\section*{Appendix: Harmonic aliasing error in sampled grating phase}

\subsection*{Premises and conventions}

A grating mark of period $P$ lies at position $x_0$, measured from the centre of the first camera pixel. All lengths refer to the mark plane. With $k=2\pi/P$, its image intensity is a finite Fourier sum,
\begin{equation}
I(x)=\sum_{n=-N}^{N} C_n\,e^{ink(x-x_0)},\qquad C_{-n}=C_n^{*},\qquad C_1>0 .
\label{eq:image}
\end{equation}
The condition $C_{-n}=C_n^{*}$ makes $I$ real. The condition $C_1>0$ defines $x_0$ as the position of a crest of the fundamental.

There are $M\ge 3$ pixels per period, with centres $x_j=jP/M$, $j=0,\dots,M-1$. Each pixel has width $P/M$ and returns the mean intensity over that width, without noise:
\begin{equation}
S_j=\frac{M}{P}\int_{x_j-P/2M}^{x_j+P/2M} I(x)\,dx .
\label{eq:pixel}
\end{equation}
The position is estimated from the phase of the discrete fundamental,
\begin{equation}
F=\frac1M\sum_{j=0}^{M-1}S_j\,e^{-2\pi i j/M},\qquad
\hat x=-\frac{P}{2\pi}\arg F .
\label{eq:estimator}
\end{equation}
This estimate is defined modulo $P$; the representative nearest to $x_0$ is taken. The error is $\delta=\hat x-x_0$, and $\varphi=kx_0$ denotes the mark phase relative to the pixel grid.

\subsection*{Effect of the pixel width}

Integrating one exponential of Eq.~\eqref{eq:image} over a pixel gives
\begin{equation}
S_j=\sum_{n=-N}^{N}c_n\,e^{-in\varphi}e^{2\pi i nj/M},\qquad
c_n=H_nC_n,\qquad H_n=\frac{\sin(\pi n/M)}{\pi n/M},
\label{eq:samples}
\end{equation}
with $H_0=1$. The factor $H_n$ is real and even in $n$, so $c_{-n}=c_n^{*}$. Since $H_1>0$, also $c_1>0$.

For a harmonic of order $m=qM\pm1$, with $q$ a positive integer, $|\sin(\pi m/M)|=\sin(\pi/M)$. Therefore
\begin{equation}
\frac{|H_m|}{H_1}=\frac1m,\qquad
r_m\equiv\frac{|c_m|}{c_1}=\frac{\rho_m}{m},\qquad
\rho_m\equiv\frac{|C_m|}{C_1}.
\label{eq:ratio}
\end{equation}
Here $\rho_m$ is the amplitude ratio in the optical image and $r_m$ the ratio in the pixel signal. The latter enters the phase error.

\subsection*{Which harmonics reach the fundamental}

Substituting Eq.~\eqref{eq:samples} into Eq.~\eqref{eq:estimator} and exchanging the finite sums gives
\begin{equation}
F=\sum_{n=-N}^{N}c_n e^{-in\varphi}\,
\left[\frac1M\sum_{j=0}^{M-1}e^{2\pi i(n-1)j/M}\right].
\label{eq:double}
\end{equation}
If $n-1$ is a multiple of $M$, every term in the bracket's sum is 1 and the bracket equals 1. Otherwise the sum is geometric with ratio $z=e^{2\pi i(n-1)/M}\ne1$, and it equals $(z^M-1)/(z-1)=0$ because $z^M=1$. The surviving indices are thus
\begin{equation}
n=1+qM,\qquad q=0,\pm1,\pm2,\dots,\qquad |n|\le N .
\label{eq:indices}
\end{equation}
The term $q=0$ is the fundamental. The term $q=-1$ has $n=-(M-1)$ and belongs to harmonic $M-1$; the term $q=1$ belongs to harmonic $M+1$. Up to this order,
\begin{equation}
F=c_1e^{-i\varphi}+c_{M-1}^{*}e^{i(M-1)\varphi}
+c_{M+1}e^{-i(M+1)\varphi}+\dots
\label{eq:aliases}
\end{equation}
The remaining terms come from harmonics $qM\pm1$ with $q\ge2$. The condition $M\ge3$ keeps the order $M-1$ distinct from the fundamental.

\subsection*{Error from one aliased harmonic}

Let a single harmonic $m=M+\sigma$, with $\sigma=-1$ or $\sigma=+1$, accompany the fundamental among the surviving terms. Write $c_m/c_1=re^{i\beta}$ with $0<r<1$. Both choices of $\sigma$ in Eq.~\eqref{eq:aliases} take the common form
\begin{equation}
F=c_1e^{-i\varphi}\left(1+re^{i\theta}\right),\qquad
\theta=\sigma(\beta-M\varphi).
\label{eq:single}
\end{equation}
The real part of $1+re^{i\theta}$ is at least $1-r>0$. Its argument therefore lies between $-\pi/2$ and $\pi/2$ and is given by the arctangent. Since $c_1>0$, Eq.~\eqref{eq:estimator} yields
\begin{equation}
\delta=-\frac{P}{2\pi}f(\theta),\qquad
f(\theta)=\arctan\frac{r\sin\theta}{1+r\cos\theta}.
\label{eq:error}
\end{equation}
When $x_0$ advances by $P/M$, $M\varphi$ advances by $2\pi$. The error is hence periodic in the sampling phase, and its period in position is the pixel pitch $P/M$.

To find the extremes, differentiate:
\begin{equation}
f'(\theta)=\frac{r\,(r+\cos\theta)}{1+2r\cos\theta+r^2}.
\label{eq:derivative}
\end{equation}
The denominator is at least $(1-r)^2>0$, so $f'$ vanishes when $\cos\theta=-r$. At these points $\sin\theta=\pm\sqrt{1-r^2}$, and
\begin{equation}
f=\pm\arctan\frac{r\sqrt{1-r^2}}{1-r^2}
=\pm\arctan\frac{r}{\sqrt{1-r^2}}=\pm\arcsin r .
\label{eq:extreme}
\end{equation}
A differentiable periodic function attains its maximum and minimum at stationary points. These two values are therefore the extremes, and
\begin{equation}
\boxed{\;|\delta|_{\max}=\frac{P}{2\pi}\arcsin r\;}
\label{eq:result}
\end{equation}
for either harmonic, $M-1$ or $M+1$, and for any harmonic phase $\beta$.

\subsection*{Two consequences}

\paragraph{Several aliased harmonics.}
Let $R$ be the sum of $r_m$ over all harmonics $m=qM\pm1$ present, and let $R<1$. Then $F=c_1e^{-i\varphi}(1+w)$ with $|w|\le R$. Applying Eq.~\eqref{eq:extreme} with $r$ replaced by $|w|$, and using that the arcsine increases, gives
\begin{equation}
|\delta|\le\frac{P}{2\pi}\arcsin R .
\label{eq:bound}
\end{equation}

\paragraph{Two grids half a pixel apart.}
Let a second measurement use a pixel grid displaced by $P/2M$, and add this known displacement back to its estimate. For a single aliased harmonic, $M\varphi$ changes by $\pi$, so $e^{i\theta}$ changes sign. The two arguments each lie between $-\pi/2$ and $\pi/2$, so their sum lies between $-\pi$ and $\pi$ and equals the principal argument of the product:
\begin{equation}
\arg(1+re^{i\theta})+\arg(1-re^{i\theta})=\arg(1-r^2e^{2i\theta}).
\label{eq:product}
\end{equation}
The right-hand side has the form already maximised, with $r^2$ in place of $r$. The mean of the two position estimates thus has the maximum error
\begin{equation}
|\bar\delta|_{\max}=\frac{P}{4\pi}\arcsin r^2 .
\label{eq:mean}
\end{equation}

\subsection*{Numerical illustration: eight samples per period}

Consider a model segmented resist mark of period $P=$ 8000 nm, imaged with $M=8$ pixels per period. Its segmentation is represented by a seventh harmonic of period $P/7$, in the image
\begin{equation}
I(x)=A\left[2+\cos k(x-x_0)+\rho\cos 7k(x-x_0)\right],\qquad A>0,
\label{eq:mark}
\end{equation}
with an assumed amplitude ratio $\rho=$ 0.02. Because $7=M-1$, this harmonic aliases onto the fundamental. Equation~\eqref{eq:ratio} gives the ratio in the pixel signal as $r=\rho/7=$ 0.00286, and Eq.~\eqref{eq:result} gives
\begin{equation}
|\delta|_{\max}=\frac{P}{2\pi}\arcsin\frac{\rho}{7}.
\label{eq:numerical}
\end{equation}
Its value is 3.638 nm, and the error repeats whenever the mark moves by the pixel pitch of 1000 nm.

Here $\beta=0$ and $\theta=8\varphi$. One worst position follows from $\cos8\varphi=-r$:
\begin{equation}
x_0=\frac{P}{16\pi}\arccos(-r).
\label{eq:worst}
\end{equation}
This is $x_0=$ 250.455 nm. Integrating Eq.~\eqref{eq:mark} over the eight pixels and inserting the samples into Eq.~\eqref{eq:estimator} returns $\hat x=$ 246.817 nm, which is too low by the maximum error. Averaging the estimates from two grids half a pixel apart lowers the maximum error for this model mark to 0.00520 nm, by Eq.~\eqref{eq:mean}.

A single grid is compared with the mean of two grids half a pixel apart in the plot of maximum position error against the amplitude ratio $\rho$ of the seventh harmonic, with $P=$ 8000 nm and $M=$ 8 held fixed. The single-grid error grows nearly in proportion to $\rho$ and the error of the mean nearly as $\rho^2$, so the mean is better throughout the range shown, but its relative advantage shrinks as the harmonic becomes stronger.

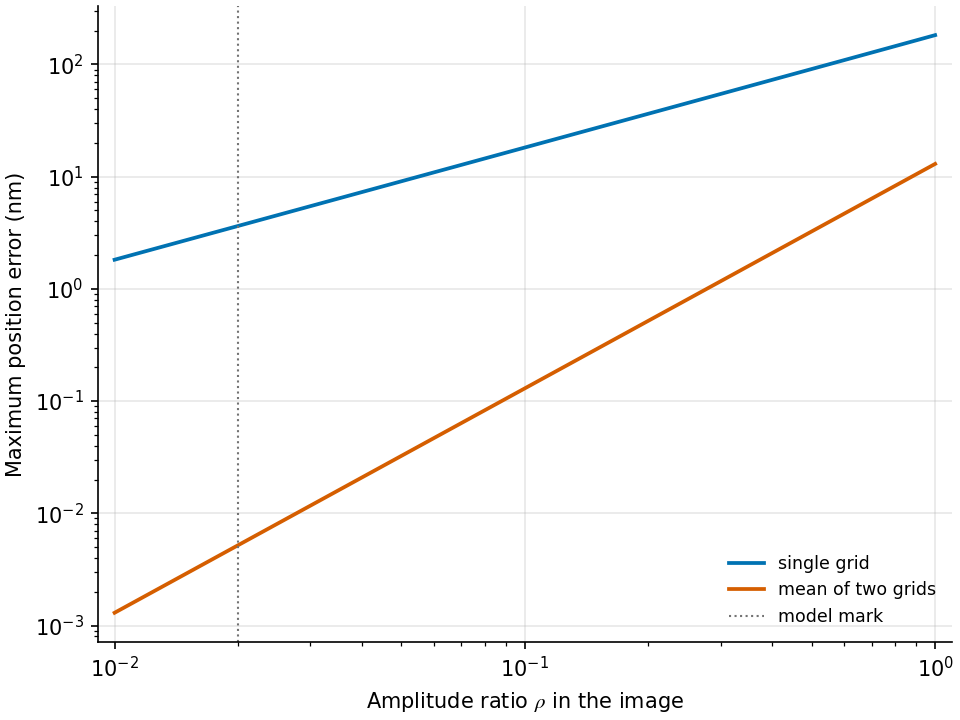

